Inverse problem: diffusivity and kinetics from a rippled crystallisation front

PROBLEM

A model amorphous indium antimonide film is crystallised from a line source. It is cooled in steps from run to run. Above a base temperature T₀ the front stays straight; at T₀ a ripple appears, its amplitude growing continuously from zero. Data at this onset, made for the exercise and rounded, with independent standard errors:

- base temperature T₀ = 350 ± 5 K
- temperature behind the front T₁ = 650 ± 8 K
- mean front speed v = 1.20 ± 0.03 m/s
- ripple wavelength along the front λ = 84 ± 2 μm
- advance of the front per oscillation ℓ = 30 ± 1 μm

Find the thermal diffusivity D, and E and v₀ in the speed law V(T) = v₀ exp(−E/k_B T).

Premises: sharp front; wide film, uniform in temperature through its thickness; no heat loss; equal constant D and heat capacity C (per volume) in both phases; latent heat L per volume released at the front; normal speed set by the local front temperature, without capillarity.

SOLUTION

1. Planar front

Energy balance: T₁ = T₀ + ΔT, ΔT = L/C.
Units: length D/v, time D/v², θ = (T − T₀)/ΔT.
Co-moving coordinate x, amorphous side x > 0:
θ = e^(−x) ahead, θ = 1 behind.

Control parameter:
Z = ΔT d(ln V)/dT at T₁ = E ΔT/(k_B T₁²).
At fixed ΔT, cooling lowers T₁ and raises Z. Onset is therefore approached from the stable side.

2. Perturbed front

Front at x = ε e^(σt+iqy), with q the wavenumber in units of v/D. Heat equation: θ_t = θ_x + θ_xx + θ_yy.
Perturbations, with the factor ε e^(σt+iqy) omitted:
ahead A e^(−px), p = (1 + s)/2
behind B e^(rx), r = (s − 1)/2
s = √(1 + 4σ + 4q²), Re s > 0.

At the displaced front, to first order in ε:
continuity: A − 1 = B
latent heat: pA + rB = 1 + σ
kinetics: σ = ZB.

Eliminate A and B:
σs = Z[σ + (1 − s)/2], or s = Z(2σ + 1)/(2σ + Z).

Square, with K = 1 + 4q²:
4σ³ + (K + 4Z − Z²)σ² + KZσ + Z²q² = 0.

Squaring adds no false root with Re σ ≥ 0: there the expression for s has Re s > 0, as required.

3. Onset

For q > 0, the Routh–Hurwitz criterion gives stability if and only if
G = K² − Z(Z − 3)K + Z > 0.

As a quadratic in K, G has discriminant Z(Z − 4)(Z − 1)².
- Z ≤ 3: every term of G is non-negative and K² > 0, so G > 0.
- 3 < Z < 4: negative discriminant, so G > 0.
- Z = 4: double root K = Z(Z − 3)/2 = 2, so q = 1/2.
- Z > 4: G < 0 in a band of K, hence growth.

At q = 0, σ = 0 is a mere shift of the front. The other roots reach the imaginary axis at Z² − 4Z − 1 = 0, i.e. Z = 2 + √5 > 4. The ripple thus precedes planar pulsation.

The stability boundary has its lowest point at q = 1/2, Z = 4, and rises on both sides, reaching Z = 4.24 at q = 0. Plotted is the value of Z at which G = 0 against the wavenumber q; the front is stable below the curve, and ripples grow above it.

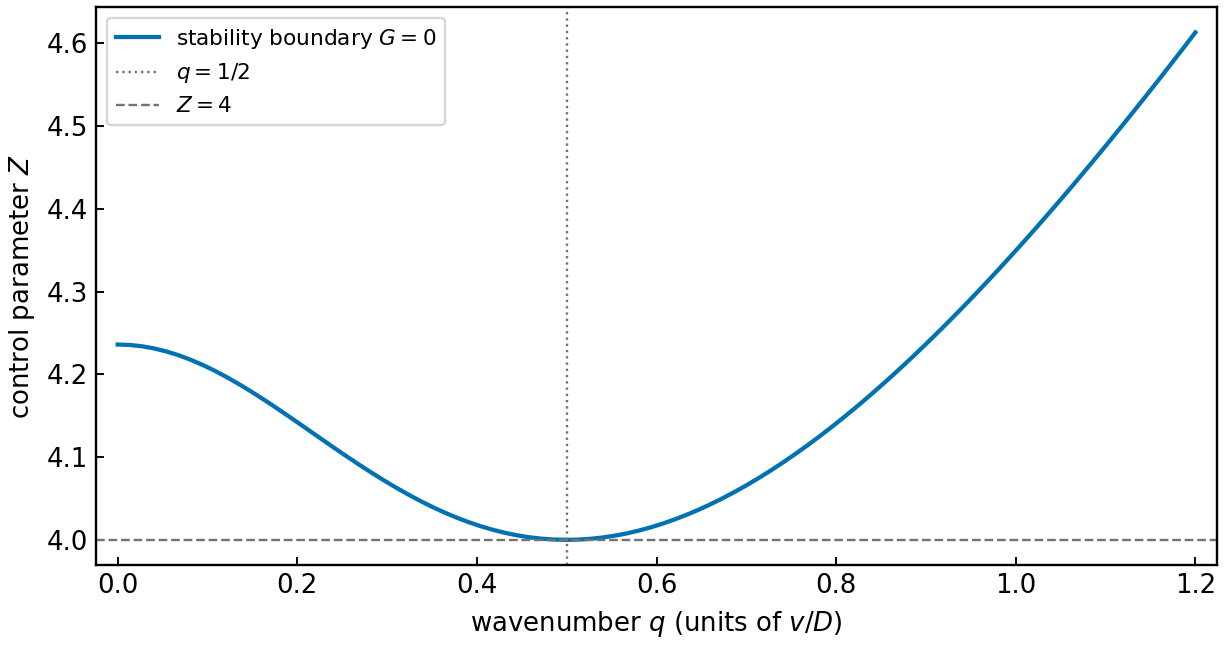

With σ = iω, the imaginary part of the cubic gives ω² = KZ/4 = 2. In physical units, at onset:
Z = 4
wavenumber v/(2D), so λ = 4πD/v
angular frequency √2 v²/D, so ℓ = √2 πD/v.

4. Test of the model

λ/ℓ = 2√2 = 2.83, free of all parameters.
Data: λ/ℓ = 2.80 ± 0.11.
The difference is smaller than the standard error.

5. Parameters

D = vλ/(4π) = 0.0802 cm²/s
E = 4k_B T₁²/ΔT = 0.485 eV
v₀ = v exp(E/k_B T₁) = v exp(4T₁/ΔT) = 6970 m/s.

6. Errors, to first order

Diffusivity:
(δD/D)² = (δv/v)² + (δλ/λ)²
δD = 0.0028 cm²/s.

Activation energy, with ΔT = T₁ − T₀:
dE/E = (2/T₁ − 1/ΔT) dT₁ + dT₀/ΔT.
Add the two terms in quadrature: δE = 0.0082 eV.
The two parts of the T₁ coefficient have opposite signs. Here the T₁ term is less than a fifth of the T₀ term.

Prefactor:
d(ln v₀) = dv/v − (4T₀/ΔT²) dT₁ + (4T₁/ΔT²) dT₀.
In quadrature: δ(ln v₀) = 0.19, a factor of 1.21 either way.
The relative error of v₀ is more than five times that of E.

RESULT

D = 0.0802 ± 0.0028 cm²/s
E = 0.485 ± 0.0082 eV
v₀ = 6970 m/s, within a factor of 1.21

These are parameters of the model film under the stated premises.